**Stability limit of a multivariable EWMA controller when metrology is d runs late**

**Question**

I control SiGe epitaxy run to run. The outputs are Ge content and layer thickness, both taken from X-ray diffraction, and the inputs are germane flow and temperature. The diffraction results arrive 8 runs late. My controller adds λ times the newest known error to its offset estimate and then computes the next recipe from a gain matrix G, while the tool really responds with a gain matrix B.

For one input and one output I can find a limit on λ by trial. With two coupled outputs, B G⁻¹ has complex eigenvalues, and I don't know what to do with their phases. How large may λ be, and how does the limit follow from the control law?

**Answer**

Write M = B G⁻¹, and let m = |m| exp(iθ) be an eigenvalue of M, with −π < θ ≤ π. For λ > 0 the loop is stable if and only if every eigenvalue satisfies both

|θ| < π/2 and λ|m| < 2 sin[ (π/2 − |θ|) / (2d+1) ].

The phase uses up part of the angle π/2, and the delay divides what is left by 2d+1. The derivation follows.

**1. Premises and the error recursion**

Let x(k) be the recipe vector of run k, y(k) the output vector and T the constant target. There are as many inputs as outputs. The tool obeys

y(k) = B x(k) + c,

with a constant offset c. The matrices B and G are real, constant and invertible. The error is e(k) = y(k) − T.

The delay d is a whole number, d ≥ 0, counted so that the newest result available for setting run k+1 is that of run k−d. Thus d = 0 means that each run is measured before the next one is set. The controller keeps an offset estimate a(k) and uses

x(k) = G⁻¹ [T − a(k)],
a(k+1) = a(k) + λ e(k−d).

At d = 0 this is the familiar EWMA. The recipe rule gives T = G x(k) + a(k), hence e(k) = y(k) − G x(k) − a(k), and the update becomes

a(k+1) = (1−λ) a(k) + λ [y(k) − G x(k)].

Now subtract the tool equations of two successive runs. The constants c and T cancel:

e(k+1) − e(k) = B [x(k+1) − x(k)] = −B G⁻¹ [a(k+1) − a(k)].

Inserting the update gives the recursion to be studied:

e(k+1) = e(k) − λ M e(k−d). (1)

The form of the update matters when d > 0. Suppose the controller instead averages the delayed offsets themselves, a(k+1) = (1−λ) a(k) + λ [y(k−d) − G x(k−d)]. The bracket equals e(k−d) + a(k−d), and the same substitution leads to

e(k+1) = (1−λ) e(k) + λ (1 − M) e(k−d),

where 1 stands for the unit matrix. This differs from (1) when d > 0, so the limit derived here belongs to the update that adds λ e(k−d).

"Stable" means that e(k) → 0 for every starting history e(0), …, e(−d).

**2. Reduction to one scalar equation per eigenvalue**

Stack the last d+1 errors into one vector, v(k) = (e(k), e(k−1), …, e(k−d)). Equation (1) then reads v(k+1) = A v(k) with a constant matrix A. Powers of A tend to zero if and only if all eigenvalues z of A have |z| < 1.

An eigenvector of A must reproduce itself, multiplied by z, when the history moves on by one run. Its blocks are therefore z^d w, z^(d−1) w, …, w with some w ≠ 0, and the first block requires

z^(d+1) w = z^d w − λ M w.

So w is an eigenvector of M. If m is its eigenvalue, then

z^(d+1) − z^d + λ m = 0. (2)

Conversely, every root of (2), for any eigenvalue m of M, yields such an eigenvector of A. This argument doesn't need M to be diagonalisable. Stability thus means that for each m all d+1 roots of (2) lie inside the unit circle.

Since M is invertible, m ≠ 0. Put K = λ|m| > 0 and rewrite (2) as

z^d (z − 1) = −K exp(iθ). (3)

The plan is to hold θ fixed, raise K from zero, and follow the roots. They move continuously with K, so the number of roots outside the circle can change only when a root lies on it.

**3. Values of K with a root on the unit circle**

Let z = exp(2iψ) with 0 < ψ < π. The point z = 1 is left out because it would require K = 0. Then

z − 1 = exp(iψ) [exp(iψ) − exp(−iψ)] = 2i sin ψ exp(iψ),

and, with i = exp(iπ/2),

z^d (z − 1) = 2 sin ψ exp{ i[(2d+1)ψ + π/2] }.

The right side of (3) is K exp[i(θ+π)]. Since sin ψ > 0, equal moduli and equal phases give

K = 2 sin ψ,
(2d+1) ψ = π/2 + θ + 2πn, with n an integer. (4)

Take |θ| < π/2 first. The condition 0 < ψ < π then admits n = 0, 1, …, d. The two end values are

ψ₀ = (π/2 + θ)/(2d+1),
ψ_d = π − (π/2 − θ)/(2d+1).

The sine is concave on (0, π), so over these angles its smallest value occurs at an end. Because sin(π − u) = sin u, the two candidates are the sines of

(π/2 + θ)/(2d+1) and (π/2 − θ)/(2d+1).

These two positive angles add up to π/(2d+1) ≤ π. The smaller one is therefore at most π/2, and the larger one is at most π minus the smaller. Hence the smaller angle has the smaller sine, or an equal one. The first K at which a root reaches the circle is

K* = 2 sin[ (π/2 − |θ|)/(2d+1) ]. (5)

**4. Roots cross the circle outwards**

Equation (5) would not settle the matter if a root could come back in at larger K. To exclude this, differentiate (3) with respect to K and divide by (3) itself:

(dz/dK) [ d/z + 1/(z−1) ] = 1/K.

In the bracket, d is the delay. Multiplying out gives

(K/z) dz/dK = 1/q, with q = d + z/(z−1).

On the unit circle, with φ = 2ψ,

z/(z−1) = z(z̄−1)/|z−1|² = (1−z)/(2 − 2 cos φ),

whose real part is 1/2. Thus Re q = d + 1/2, and

d ln|z| / d ln K = Re(1/q) = (d + 1/2)/|q|² > 0.

The derivative exists because roots on the circle are simple: the derivative of the polynomial in (2) is z^(d−1) [(d+1)z − d], and its zeros lie at |z| < 1.

Every root that meets the circle therefore moves outwards as K grows. The number of roots outside never decreases.

**5. Where the roots start**

At K = 0, equation (3) has d roots at z = 0 and one simple root at z = 1. For small K the first d remain near zero, inside the circle. For the last one write z = 1 + δ, so that (3) reads δ(1+δ)^d = −K exp(iθ). Solving order by order,

δ = −K exp(iθ) − d K² exp(2iθ) + O(K³),

and therefore

|z|² = 1 + 2 Re δ + |δ|² = 1 − 2 cos(θ) K + (1 − 2d cos 2θ) K² + O(K³). (6)

There are three cases.

• |θ| < π/2: the linear term is negative, so this root moves inside. All roots are inside for small K, and they stay there until K = K*. At K* a root lies on the circle. Beyond K* at least one root is outside, by section 4. Equation (2) has all its roots inside if and only if 0 < K < K*.

• |θ| > π/2: the linear term is positive, so a root is outside at once. By section 4 the number outside can't fall, and no λ > 0 gives stability.

• |θ| = π/2: the linear term vanishes and cos 2θ = −1, so |z|² = 1 + (2d+1)K² + O(K³). Again a root starts outside, and no λ > 0 gives stability.

**6. Result**

Applying this to every eigenvalue m_j = |m_j| exp(iθ_j) of M = B G⁻¹ gives the stated criterion. If all |θ_j| < π/2, it can be written as a limit on the weight:

0 < λ < λ_max = min over j of (2/|m_j|) sin[ (π/2 − |θ_j|)/(2d+1) ]. (7)

If any |θ_j| ≥ π/2, no positive λ works.

The upper limit on λ|m| falls to zero as the phase |θ| approaches a right angle, and a longer delay lowers it at every smaller phase. Each curve shows 2 sin[(π/2 − |θ|)/(2d+1)] for a single eigenvalue, with the delay held at d = 0, 1, 2, 4 or 8.

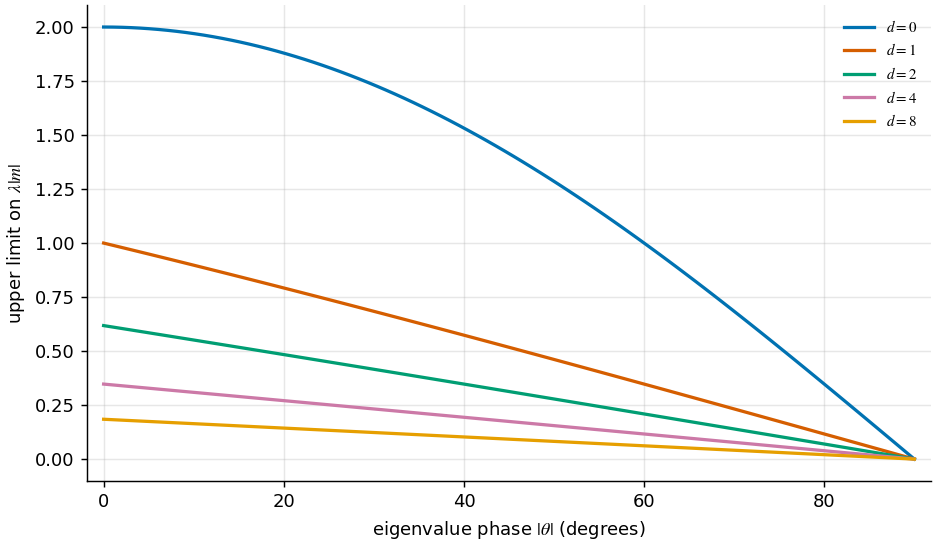

Two special cases check the formula. For d = 0, equation (2) gives z = 1 − λm, and |z| < 1 means λ|m| < 2 cos θ, which is (7) because sin(π/2 − |θ|) = cos θ. For a perfect model, G = B, all m_j equal 1 and λ_max = 2 sin[π/(4d+2)].

The units of the outputs don't matter. Rescaling them by a diagonal matrix D replaces M by D M D⁻¹, which has the same eigenvalues. The units of the inputs cancel between B and G⁻¹.

**7. Illustration: SiGe epitaxy with diffraction results 8 runs late**

Take a model tool with assumed gains. These numbers define the model and are not data for a particular reactor.

• One sccm more germane changes the Ge content by 0.2 at.% and the thickness by 0.4 nm.
• One kelvin more changes the Ge content by −0.1 at.% and the thickness by 0.5 nm.

The controller's matrix G has the correct diagonal entries, 0.2 at.%/sccm and 0.5 nm/K, but zeros in place of the cross effects. Then M = B G⁻¹ has the rows

(1.0, −0.20) and (2.0, 1.0).

Its eigenvalues follow from the trace and the determinant:

m = tr M/2 ± i √(det M − (tr M)²/4) = 1 ± 0.632 i.

Hence |m| = 1.18 and |θ| = 32.3°. The two eigenvalues are complex conjugates and give the same limit. With d = 8, equation (7) yields

λ_max = (2/|m|) sin[ (π/2 − |θ|)/(2d+1) ] = 0.100.

Two comparisons show what enters this number. With the same gains and no delay, the limit would be 1.43. With the delay kept but the phase ignored (θ set to zero, |m| unchanged), the formula would give 0.156, which is too high.

Now try two weights. λ = 0.08 lies below λ_max, so the loop is stable. λ = 0.12 lies above λ_max, so the loop is unstable, although it would pass the test that ignores the phase.

The recursion itself confirms both verdicts. Express Ge errors in at.% and thickness errors in nm as pure numbers, build the history matrix A of section 2, and raise it to the power 1024. The Frobenius norm, the square root of the sum of squared entries, bounds the factor by which any history can grow.

• For λ = 0.08 this norm is 2.04 × 10⁻⁵. It is below 1, so every history shrinks over each block of 1024 runs, and repeated blocks drive it to zero.

• For λ = 0.12 the norm is 5.71 × 10⁵. Its square is the sum of 18 squared singular values, so at least one history has grown by a factor of 1.35 × 10⁵ or more.

At the limit itself the critical root is z = exp(±iφ) with φ = 2(π/2 − |θ|)/(2d+1). The error then oscillates without decay, with a period of 2π/φ = 53.0 runs.

For this model tool and this control law, the weight must therefore satisfy **0 < λ < 0.100**.